# Choosing a channel for a timed tracer

**The need.** A tracer molecule is released in a narrow channel and hops between sites a distance $a$ apart. When the detector reads out, at $t = 0.37/q$, the mean-square displacement $M$ along the channel must be at least $1.75\,a^2$.

**The options.** Two channels are available, with rates in units of $q$, each applying to hops in either direction across a bond:

- **Alternating:** fast and slow bonds take turns, with rates 10 and 1.
- **Equal:** every bond has the rate 2.5.

Both are model chains with wells of equal depth and rates fixed in time. A molecule in the alternating channel hops 11 times per $1/q$ on average, and one in the equal channel only 5 times.

**Reading the choice.** Follow the level $M = 1.75\,a^2$ to the right and note where each thick line reaches it.

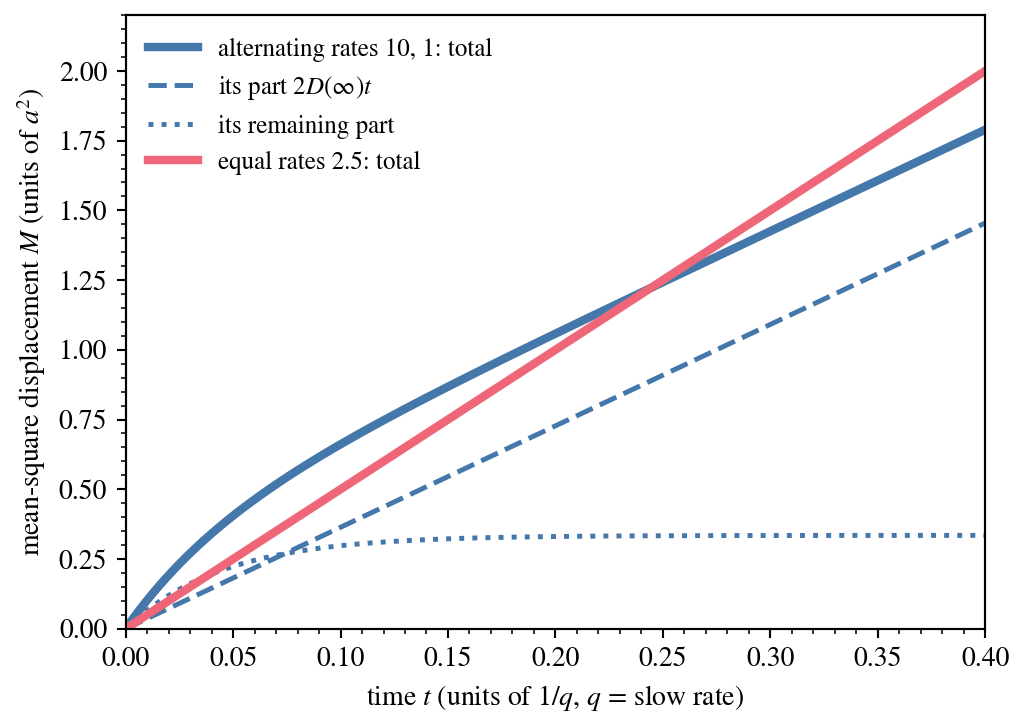

The salmon line gets there at $t = 0.35/q$, inside the deadline. The thick blue line arrives too late.

**Choice: the equal channel.** At readout it gives $M = 2 \times 2.5 \times 0.37 = 1.85\,a^2$, a margin of $0.10\,a^2$. The lowest equal rate that still meets the need is $1.75/(2 \times 0.37) \approx 2.36$, so the rate may fall about 5% short of its design value.

**Why fewer hops win.** In the equal channel, successive hops are independent in direction, so each adds $a^2$ to $M$ on average. In the alternating channel, a molecule that has just crossed a fast bond has that same bond behind it, and its next hop goes back with probability $10/11$. By readout it has made about four hops on average, against fewer than two in the equal channel, yet its $M$ is smaller.

**When to choose the other channel.** Suppose the specification were $0.50\,a^2$ by $0.08/q$. The equal channel needs until $0.10/q$. The alternating one arrives just before $0.07/q$, with about $0.01/q$ to spare. Over such a short time, the first crossings of fast bonds count for more than the returns.

The two thin blue curves show how long this advantage lasts. The dotted part is a head start that stops growing, while the dashed part carries the lasting spread, with a slope of about $1.45/0.40 \approx 3.6$. The salmon line has slope 5 and so gains about 1.4 per unit of time. Divide the height of the dotted plateau by 1.4: the result is the time at which the thick lines cross.

For the largest $M$ at readout, take the alternating channel for deadlines before that crossing and the equal channel for deadlines after it.